# Ground multiplet and Landé interval rule of $4f^n$

## Premises and conventions

1. The ion is free and has $n$ electrons, $1\le n\le 13$, in the $4f$ shell ($l=3$) outside closed shells. All $4f$ electrons share one radial function, and all operators are taken within the configuration $4f^n$.

2. Angular momenta are measured in units of $\hbar$, with $\mathbf L=\sum_i\mathbf l_i$, $\mathbf S=\sum_i\mathbf s_i$ and $\mathbf J=\mathbf L+\mathbf S$. Their $z$ components have the eigenvalues $M_L$, $M_S$ and $M$. Arrows $\uparrow,\downarrow$ stand for $m_s=\pm\tfrac12$. Every ladder operator follows the phase convention
$$l_\pm|m_l\rangle=\sqrt{l(l+1)-m_l(m_l\pm1)}\;|m_l\pm1\rangle .$$

3. The Hamiltonian is $H_0+H_{\rm so}$. The part $H_0$ contains the central field and the Coulomb repulsion, and it commutes with $\mathbf L$ and $\mathbf S$. Its eigenstates form terms $^{2S+1}L$ of $(2L+1)(2S+1)$ states each, with the letters S, P, D, F, G, H, I for $L=0,\dots,6$. The spin–orbit operator is
$$H_{\rm so}=\zeta\sum_{i=1}^n\mathbf l_i\cdot\mathbf s_i ,\qquad \zeta>0 .$$

4. Hund's first two rules are taken as a premise: the lowest term of $H_0$, called the Hund term, has the largest $S$ and, for that $S$, the largest $L$. Energies are counted from the unperturbed Hund term.

5. Unless a problem says otherwise, $H_{\rm so}$ is treated to first order within the Hund term (Russell–Saunders coupling). This presupposes that its matrix elements are small compared with the distances to the other terms. The resulting levels $^{2S+1}L_J$ make up the ground multiplet, and the lowest of them is the ground level.

6. A magnetic field $B$ along $z$ adds $H_Z=\mu_BB\,(L_z+2S_z)$, where $\mu_B$ is the Bohr magneton and the spin $g$ factor is set to 2. An energy $E$ is quoted as a wavenumber $E/hc$, and wavelengths are vacuum wavelengths.

## Problem 1. One $f$ electron

Diagonalise $\zeta\,\mathbf l\cdot\mathbf s$ in the 14 states $|m_l,m_s\rangle$ of one $f$ electron. Give the energies, their degeneracies and their values of $j$.

**Solution.** The operator
$$\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12\,(l_+s_-+l_-s_+) \tag{1}$$
conserves $m=m_l+m_s$. The values $m=\pm\tfrac72$ belong to one state each, $|3,\uparrow\rangle$ and $|-3,\downarrow\rangle$. The ladder part annihilates both, so both are eigenstates with the eigenvalue $\tfrac32$.

Each of the six values $m=-\tfrac52,\dots,\tfrac52$ belongs to two states, $|m-\tfrac12,\uparrow\rangle$ and $|m+\tfrac12,\downarrow\rangle$. Their diagonal elements are $\tfrac12(m-\tfrac12)$ and $-\tfrac12(m+\tfrac12)$. The element between them is
$$\tfrac12\sqrt{12-(m-\tfrac12)(m+\tfrac12)}=\tfrac12\,r_m,\qquad r_m=\sqrt{\tfrac{49}{4}-m^2}.$$
The block is therefore
$$\mathbf l\cdot\mathbf s=-\frac14\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac12\begin{pmatrix}m&r_m\\ r_m&-m\end{pmatrix}. \tag{2}$$
The last matrix has zero trace and the determinant $-\tfrac{49}{4}$, so its eigenvalues are $\pm\tfrac72$. Each block thus has the eigenvalues $-\tfrac14\pm\tfrac74$, that is, $\tfrac32$ and $-2$.

The identity $\mathbf l\cdot\mathbf s=\tfrac12[j(j+1)-12-\tfrac34]$ assigns $j=\tfrac72$ to the first value and $j=\tfrac52$ to the second. Hence
$$E(\tfrac52)=-2\zeta\quad(6\text{ states}),\qquad E(\tfrac72)=+\tfrac32\zeta\quad(8\text{ states}). \tag{3}$$

## Problem 2. The Hund term

Find $S$ and $L$ of the Hund term of $4f^n$, and find the Slater determinant $\Phi$ that represents its state with $M_L=L$, $M_S=S$. Show that $L\ge S$ for every $n\ne7$.

**Solution.** First make $M_S$ as large as the Pauli principle permits, and then make $M_L$ as large as possible for that $M_S$.

For $n\le7$ all spins point up, and the electrons occupy $m_l=3,2,\dots,4-n$. This gives
$$M_S=\frac n2,\qquad M_L=\sum_{k=0}^{n-1}(3-k)=\frac{n(7-n)}{2}.$$

For $n>7$ seven electrons fill the spin-up orbitals, whose $m_l$ add up to zero. The remaining $n-7$ electrons have spin down and occupy $m_l=3,2,\dots,11-n$. This gives
$$M_S=\frac{7-(n-7)}{2}=\frac{14-n}{2},\qquad M_L=\sum_{k=0}^{n-8}(3-k)=\frac{(n-7)(14-n)}{2}.$$

In both cases the prescription fixes a single determinant $\Phi$. No determinant has a larger $M_S$, so $S_+\Phi=0$. No determinant with this $M_S$ has a larger $M_L$, so $L_+\Phi=0$. From $\mathbf L^2=L_-L_++L_z(L_z+1)$ and the same identity for the spin, $\Phi$ is an eigenstate of $\mathbf L^2$ and $\mathbf S^2$ with $L=M_L$ and $S=M_S$. Because $\Phi$ is unique, a term with these quantum numbers occurs once in the configuration.

Let $\nu=\min(n,14-n)$, which counts the electrons up to half filling and the holes beyond it. Both cases then read
$$S=\frac\nu2,\qquad L=\frac{\nu(7-\nu)}{2}. \tag{4}$$
For $\nu=1,\dots,7$ the Hund terms are $^2\mathrm F$, $^3\mathrm H$, $^4\mathrm I$, $^5\mathrm I$, $^6\mathrm H$, $^7\mathrm F$ and $^8\mathrm S$.

The difference $L-S=\nu(6-\nu)/2$ is non-negative for $\nu\le6$, which covers every $n\ne7$. The half-filled shell has $L=0$ and $S=\tfrac72$.

## Problem 3. The coupling constant of the term

Show that $H_{\rm so}$ acts within the Hund term as $A\,\mathbf L\cdot\mathbf S$, and express $A$ through $\zeta$ and $S$. Treat the half-filled shell separately.

**Solution.** Consider the nine operators $T_{ab}=\sum_i l_{ia}s_{ib}$, where $a$ and $b$ label Cartesian components. Under the orbital rotations generated by $\mathbf L$ they transform as a vector in the index $a$. Under the spin rotations generated by $\mathbf S$ they transform as a vector in the index $b$.

Apply the Wigner–Eckart theorem once to each kind of rotation. Within one term with $L>0$ and $S>0$, the matrix elements of $T_{ab}$ are then those of $L_aS_b$ multiplied by a constant that is independent of $a$, $b$, $M_L$ and $M_S$. Setting $a=b$ and summing gives
$$H_{\rm so}\;\to\;A\,\mathbf L\cdot\mathbf S\quad\text{within the term}. \tag{5}$$

One non-zero matrix element fixes $A$, and we take the expectation value in $\Phi$. On the right of (5) the ladder operators change $M_L$ and $M_S$ and contribute nothing, which leaves $ALS$. On the left, the expectation value of a sum of one-electron operators in a determinant is the sum of the diagonal elements of the occupied spin orbitals. By (1) each of these is $m_lm_s$. Therefore
$$ALS=\zeta\sum_{\rm occupied}m_l\,m_s .$$

For $n<7$ every $m_s$ is $+\tfrac12$ and the $m_l$ add up to $L$, so the right side is $\zeta L/2$.

For $n>7$ the seven spin-up electrons contribute zero. The others have $m_s=-\tfrac12$, and their $m_l$ add up to $L$, so the right side is $-\zeta L/2$.

Division by $LS$ gives
$$\boxed{A=+\frac{\zeta}{2S}=\frac{\zeta}{n}\quad(n<7),\qquad A=-\frac{\zeta}{2S}=-\frac{\zeta}{14-n}\quad(n>7).} \tag{6}$$

For $n=7$ the term has $L=0$. An orbital vector operator has no matrix elements between states with $L=0$, so $H_{\rm so}$ vanishes within $^8\mathrm S$. This term consists of the single level $^8\mathrm S_{7/2}$, its first-order shift is zero, and no constant $A$ is defined for it.

## Problem 4. Levels, intervals and width

For $n\ne7$, find (a) the level energies and their weighted mean, (b) the interval between neighbouring levels, (c) the ground level, and (d) the total width of the multiplet.

**Solution.**

(a) Squaring $\mathbf J=\mathbf L+\mathbf S$ gives $2\,\mathbf L\cdot\mathbf S=\mathbf J^2-\mathbf L^2-\mathbf S^2$. The coupled states $|LSJM\rangle$ therefore diagonalise (5), with the energies
$$E(J)=\frac A2\,\bigl[J(J+1)-L(L+1)-S(S+1)\bigr]. \tag{7}$$
Since $L\ge S$, the allowed values are $J=L-S,\dots,L+S$. There are $2S+1$ levels, each with $2J+1$ states.

In the product basis $|M_L,M_S\rangle$ the trace of $\mathbf L\cdot\mathbf S$ is $(\sum M_L)(\sum M_S)=0$. The trace is independent of the basis, so
$$\sum_J(2J+1)\,E(J)=0 . \tag{8}$$
The mean of the levels, weighted by their degeneracies, stays at the energy of the unperturbed term.

(b) In the difference of two energies (7) the parts containing $L$ and $S$ cancel, and $J(J+1)-(J-1)J=2J$. The result is the Landé interval rule,
$$\boxed{E(J)-E(J-1)=A\,J .} \tag{9}$$
Each interval is proportional to the larger of its two values of $J$. Two successive intervals stand in the ratio $(J+1):J$, whatever the value of $\zeta$.

(c) By (9), $E(J)$ rises with $J$ for $A>0$ and falls with $J$ for $A<0$. With the signs in (6), the ground level has
$$J_0=L-S\quad(n<7),\qquad J_0=L+S\quad(n>7). \tag{10}$$
This is Hund's third rule, obtained here from the premises. The multiplet is called normal in the first case and inverted in the second.

(d) At the two ends of the multiplet, (7) gives
$$E(L+S)=A\,LS,\qquad E(L-S)=-A\,S(L+1). \tag{11}$$
Because $E(J)$ is monotonic, the width $W$ is the magnitude of their difference:
$$\boxed{W=|A|\,S\,(2L+1)\qquad(L\ge S).} \tag{12}$$
Adding the intervals leads to the same value. There are $2S$ of them, and their upper labels $J=L-S+1,\dots,L+S$ have the mean $L+\tfrac12$, so their magnitudes add up to $2S\,|A|\,(L+\tfrac12)$.

For the Hund term $|A|S=\zeta/2$, and the spin drops out of the width:
$$W=\zeta\,(L+\tfrac12). \tag{13}$$
By (11) the ground level lies at $-\zeta(L+1)/2$ for $n<7$ and at $-\zeta L/2$ for $n>7$.

## Problem 5. A check with the determinants of $4f^2$

(a) Construct the matrix of $H_{\rm so}$ among the determinants of $4f^2$ with $M=5$. Confirm (6) and (9) for $^3\mathrm H$ without the Wigner–Eckart theorem.

(b) Let the term $^1\mathrm I$ lie at an energy $U>0$ above $^3\mathrm H$. Go beyond first order and find the leading correction to the interval $E(6)-E(5)$.

**Solution.**

(a) The combination $M_L=6$, $M_S=-1$ is forbidden by the Pauli principle. The combinations $M_L=5$, $M_S=0$ and $M_L=4$, $M_S=1$ supply three determinants, written with the $m_l$ and the spin of each electron:
$$D_1=|3{\uparrow},2{\downarrow}|,\qquad D_2=|3{\downarrow},2{\uparrow}|,\qquad D_3=|3{\uparrow},1{\uparrow}| .$$
Their diagonal elements $\sum m_lm_s$ are $\tfrac12$, $-\tfrac12$ and $2$. The ladder part of (1) turns $1{\uparrow}$ into $2{\downarrow}$ with the amplitude $\sqrt{10}/2$, which connects $D_3$ with $D_1$. In $D_2$ it would turn $2{\uparrow}$ into $3{\downarrow}$ or the reverse, and in either case the target is occupied. In the basis $(D_1,D_2,D_3)$,
$$H_{\rm so}=\frac\zeta2\begin{pmatrix}1&0&\sqrt{10}\\0&-1&0\\ \sqrt{10}&0&4\end{pmatrix}.$$

Lowering $\Phi=|3{\uparrow},2{\uparrow}|$ gives $S_-\Phi=D_1+D_2$ and $L_-\Phi=\sqrt{10}\,D_3$. Thus $t=(D_1+D_2)/\sqrt2$ and $D_3$ are the states of $^3\mathrm H$ with $(M_L,M_S)=(5,0)$ and $(4,1)$. The remaining combination $u=(D_1-D_2)/\sqrt2$ is proportional to $L_-|3{\uparrow},3{\downarrow}|$ and belongs to $^1\mathrm I$. In the basis $(t,D_3,u)$,
$$H_{\rm so}=\frac\zeta2\begin{pmatrix}0&\sqrt5&1\\ \sqrt5&4&\sqrt5\\ 1&\sqrt5&0\end{pmatrix}. \tag{14}$$

In the states $t$ and $D_3$ the operator $\mathbf L\cdot\mathbf S$ has the diagonal elements $0$ and $4$, and the off-diagonal element $\tfrac12\sqrt{10}\sqrt2=\sqrt5$. Multiplied by $A$, these agree with the upper left $2\times2$ block of (14) for $A=\zeta/2$, the value required by (6).

That block has the eigenvalues $\tfrac52\zeta$ and $-\tfrac12\zeta$, with the eigenvectors
$$|J=6\rangle=\frac{t+\sqrt5\,D_3}{\sqrt6},\qquad |J=5\rangle=\frac{\sqrt5\,t-D_3}{\sqrt6}.$$
The interval is $3\zeta$, which equals $AJ$ for $J=6$, as (9) requires.

(b) The last row of (14) gives $\langle u|H_{\rm so}|J=5\rangle=0$ and $\langle u|H_{\rm so}|J=6\rangle=\sqrt6\,\zeta/2$. The level $J=5$ therefore stays at $-\zeta/2$. The two levels with $J=6$ satisfy
$$(E-\tfrac52\zeta)(E-U)=\tfrac32\zeta^2 .$$
The lower root, expanded for $\zeta\ll U$, is
$$E(6)=\frac U2+\frac{5\zeta}{4}-\frac12\sqrt{(U-\tfrac52\zeta)^2+6\zeta^2}=\frac52\zeta-\frac{3\zeta^2}{2U}+O\!\left(\frac{\zeta^3}{U^2}\right).$$
Hence
$$E(6)-E(5)=3\zeta\left[1-\frac{\zeta}{2U}+O\!\left(\frac{\zeta^2}{U^2}\right)\right].$$
To leading order, mixing with $^1\mathrm I_6$ reduces this interval by the fraction $\zeta/(2U)$ of its Landé value.

The ratio $\zeta/U$ decides how well the interval rule holds, as the plot of $E(6)-E(5)$ in units of $\zeta$ shows. The interval obtained from the exact lower root starts at the Landé value $3\zeta$ and at first follows the straight line of the leading correction. As $\zeta/U$ grows it bends below that line, so the leading term underestimates the reduction over the range shown.

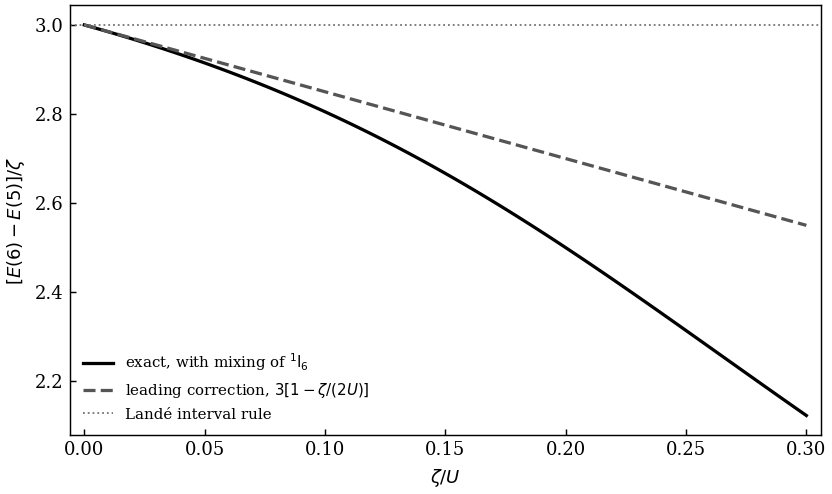

## Problem 6. The Landé factor

Let $\mu_BB$ be small compared with the intervals between a level $J$ and its neighbours. Find the first-order Zeeman shifts of this level, and simplify the result for the ground levels (10).

**Solution.** Write $L_z+2S_z=J_z+S_z$. Within a level with $J>0$, the projection theorem replaces the vector $\mathbf S$ by its part along $\mathbf J$:
$$S_z\;\to\;\frac{\langle\mathbf S\cdot\mathbf J\rangle}{J(J+1)}\,J_z .$$
Squaring $\mathbf L=\mathbf J-\mathbf S$ gives
$$\langle\mathbf S\cdot\mathbf J\rangle=\tfrac12\bigl[J(J+1)+S(S+1)-L(L+1)\bigr].$$
The operator $H_Z$ is therefore diagonal in $M$ within the level. Its shifts are $g_J\mu_BB\,M$, with $g_J=1+\langle\mathbf S\cdot\mathbf J\rangle/[J(J+1)]$, or
$$\boxed{g_J=\frac32+\frac{S(S+1)-L(L+1)}{2J(J+1)}\qquad(J>0).} \tag{15}$$
A level with $J=0$ has one state, in which the expectation value of any vector operator vanishes. It has no first-order shift, and $g_J$ is not defined for it.

For the ends of the multiplet use $\mathbf S\cdot\mathbf J=\mathbf S^2+\mathbf L\cdot\mathbf S$, with the values of $\mathbf L\cdot\mathbf S$ read from (11). For $J=L-S$ this gives $S(S+1)-S(L+1)=-SJ$. For $J=L+S$ it gives $S(S+1)+LS=S(J+1)$. The ground levels thus have
$$g_{J_0}=1-\frac{S}{J_0+1}\quad(n\le5),\qquad g_{J_0}=1+\frac{S}{J_0}\quad(n\ge7). \tag{16}$$
The second form includes $n=7$, where $J_0=S$ and $g_{J_0}=2$. The case $n=6$ is excluded because it has $J_0=0$.

For $n\ge7$ the determinant $\Phi$ is itself the ground-level state with $M=J_0$. Its shift $\mu_BB\,(L+2S)$ equals $g_{J_0}\mu_BB\,J_0$ with $g_{J_0}=(L+2S)/(L+S)$, which confirms the second form.

## Problem 7. The whole shell

Tabulate the ground level, the constant $A$, the gap $\Delta$ to the next level of the multiplet, the width $W$ and the ground-level $g$ factor for $n=1,\dots,13$. Compare the multiplets of $4f^3$ and $4f^{11}$.

**Solution.** Equations (4) and (10) give $J_0=n(6-n)/2$ for $n<7$ and $J_0=\nu(8-\nu)/2$ for $n>7$. The next level is $J_0+1$ in a normal multiplet and $J_0-1$ in an inverted one. By (6) and (9),
$$\Delta=\frac{\zeta\,(J_0+1)}{n}\quad(n<7),\qquad \Delta=\frac{\zeta\,J_0}{\nu}=\frac{\zeta\,(n-6)}{2}\quad(n>7).$$
The width follows from (13) for $n\ne7$ and is zero for the single level of $n=7$. The $g$ factor follows from (16) for $n\ne6$. A dash marks a quantity that is not defined.

| $n$ | Ground level | $A/\zeta$ | $\Delta/\zeta$ | $W/\zeta$ | $g_{J_0}$ |
|---|---|---|---|---|---|
| 1 | $^2\mathrm F_{5/2}$ | $1$ | $7/2$ | $7/2$ | $6/7$ |
| 2 | $^3\mathrm H_4$ | $1/2$ | $5/2$ | $11/2$ | $4/5$ |
| 3 | $^4\mathrm I_{9/2}$ | $1/3$ | $11/6$ | $13/2$ | $8/11$ |
| 4 | $^5\mathrm I_4$ | $1/4$ | $5/4$ | $13/2$ | $3/5$ |
| 5 | $^6\mathrm H_{5/2}$ | $1/5$ | $7/10$ | $11/2$ | $2/7$ |
| 6 | $^7\mathrm F_0$ | $1/6$ | $1/6$ | $7/2$ | – |
| 7 | $^8\mathrm S_{7/2}$ | – | – | $0$ | $2$ |
| 8 | $^7\mathrm F_6$ | $-1/6$ | $1$ | $7/2$ | $3/2$ |
| 9 | $^6\mathrm H_{15/2}$ | $-1/5$ | $3/2$ | $11/2$ | $4/3$ |
| 10 | $^5\mathrm I_8$ | $-1/4$ | $2$ | $13/2$ | $5/4$ |
| 11 | $^4\mathrm I_{15/2}$ | $-1/3$ | $5/2$ | $13/2$ | $6/5$ |
| 12 | $^3\mathrm H_6$ | $-1/2$ | $3$ | $11/2$ | $7/6$ |
| 13 | $^2\mathrm F_{7/2}$ | $-1$ | $7/2$ | $7/2$ | $8/7$ |

Both $4f^3$ and $4f^{11}$ have the term $^4\mathrm I$, with $J=\tfrac92,\tfrac{11}2,\tfrac{13}2,\tfrac{15}2$. In $4f^3$ the energy rises with $J$, and the intervals counted from the bottom are $\tfrac{11}6\zeta$, $\tfrac{13}6\zeta$ and $\tfrac{15}6\zeta$. In $4f^{11}$ the level $J=\tfrac{15}2$ is lowest, and the same three intervals, in units of that ion's $\zeta$, appear in the reverse order. In both cases they add up to $\tfrac{13}2\zeta$, in agreement with (13).

## Problem 8. The $^2\mathrm F_{5/2}$–$^2\mathrm F_{7/2}$ doublet of a model Ce³⁺ ion

Model Ce³⁺ as a free ion with the configuration $4f^1$ and an assumed spin–orbit parameter $\zeta/hc$ = 640 cm⁻¹. All numerical results below are those of this model.

(a) Find the two levels and their separation.

(b) Assume a sharp excited level of another configuration at $\tilde\nu_e$ = 30000 cm⁻¹ above the ground level, and assume that it radiates to both levels of the doublet. Find the two emission lines.

(c) Find the fraction of ions in the upper level of the doublet in thermal equilibrium at $T$ = 300 K, counting the 14 states of $4f^1$.

(d) Find the $g$ factors and the Zeeman spacings at $B$ = 1 T. Check the weak-field condition by diagonalising $H_{\rm so}+H_Z$ within the configuration.

**Solution.**

(a) For $n=1$, (4) gives $L=3$ and $S=\tfrac12$, and (6) gives $A=+\zeta$. The multiplet is normal, with the ground level $^2\mathrm F_{5/2}$. From (7),
$$E(\tfrac52)=-2\zeta,\qquad E(\tfrac72)=+\tfrac32\zeta .$$
These are the eigenvalues (3) found by direct diagonalisation. The term $^2\mathrm F$ contains all 14 states of $4f^1$, so the configuration has no second term to mix with, and no correction of the kind found in Problem 5 arises. The sum rule (8) is satisfied, since $6(-2\zeta)+8(\tfrac32\zeta)=0$.

The levels lie at −1280 cm⁻¹ and 960 cm⁻¹ relative to the unperturbed term. With two levels, the interval (9) and the width (12) coincide:
$$\Delta=W=\tfrac72\,\zeta .$$
The separation is $\Delta/hc$ = **2240 cm⁻¹**, or $\Delta$ = 278 meV. A photon of this energy has the wavelength $hc/\Delta$ = 4464 nm.

(b) The line ending on $^2\mathrm F_{5/2}$ has the wavenumber $\tilde\nu_e$ and the wavelength 333.3 nm. The line ending on $^2\mathrm F_{7/2}$ has the wavenumber $\tilde\nu_e-\Delta/hc$ = 27760 cm⁻¹ and the wavelength 360.2 nm. The position of the emitting level cancels from the difference of the two wavenumbers, so $\zeta/hc$ is $\tfrac27$ of that difference for any $\tilde\nu_e$.

(c) The Boltzmann distribution with the degeneracies 6 and 8 gives
$$p_{7/2}=\frac{8\,e^{-\Delta/k_BT}}{6+8\,e^{-\Delta/k_BT}} .$$
Here $\Delta/k_BT$ = 10.7, and the fraction in $^2\mathrm F_{7/2}$ is $p_{7/2}$ = 2.88 × 10⁻⁵.

(d) With $S(S+1)-L(L+1)=-\tfrac{45}4$, (15) gives
$$g_{5/2}=\frac32-\frac{9}{14}=\frac67,\qquad g_{7/2}=\frac32-\frac{5}{14}=\frac87 .$$

For the check, put $b=\mu_BB$. In the basis of (2), $H_Z$ is diagonal with the elements $b(m+\tfrac12)$ and $b(m-\tfrac12)$. For $|m|\le\tfrac52$ the block of $H_{\rm so}+H_Z$ is
$$\left(bm-\frac\zeta4\right)\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac12\begin{pmatrix}\zeta m+b&\zeta r_m\\ \zeta r_m&-\zeta m-b\end{pmatrix}.$$
Since $\zeta^2(m^2+r_m^2)=\Delta^2$, its eigenvalues are
$$E_\pm=bm-\frac\zeta4\pm\frac12\sqrt{\Delta^2+2\zeta mb+b^2}.$$
Expansion for $b\ll\Delta$, with $\zeta/\Delta=\tfrac27$, gives
$$E_\pm=-\frac\zeta4\pm\frac\Delta2+\left(1\pm\frac17\right)bm\pm\frac{b^2}{4\Delta}\left(1-\frac{4m^2}{49}\right)+O\!\left(\frac{b^3}{\Delta^2}\right).$$
The linear terms reproduce $g_{7/2}=\tfrac87$ for the upper sign and $g_{5/2}=\tfrac67$ for the lower sign. The two unmixed states with $m=\pm\tfrac72$ shift by $\pm4b=\tfrac87bm$, again with $g_{7/2}=\tfrac87$.

The quadratic term is largest in magnitude for $|m|=\tfrac12$, where it equals $12b^2/(49\Delta)$. In the ground level its ratio to the linear shift $\tfrac37b$ of those states is $4b/(7\Delta)$. At the given field $b/hc$ = 0.467 cm⁻¹, and the ratio is 1.19 × 10⁻⁴, so the weak-field condition is met.

Neighbouring Zeeman components are then separated by $g_J\mu_BB$. In the model ion this spacing is **0.400 cm⁻¹** for the six components of the ground level $^2\mathrm F_{5/2}$, and **0.534 cm⁻¹** for the eight components of $^2\mathrm F_{7/2}$, which lies 2240 cm⁻¹ above it.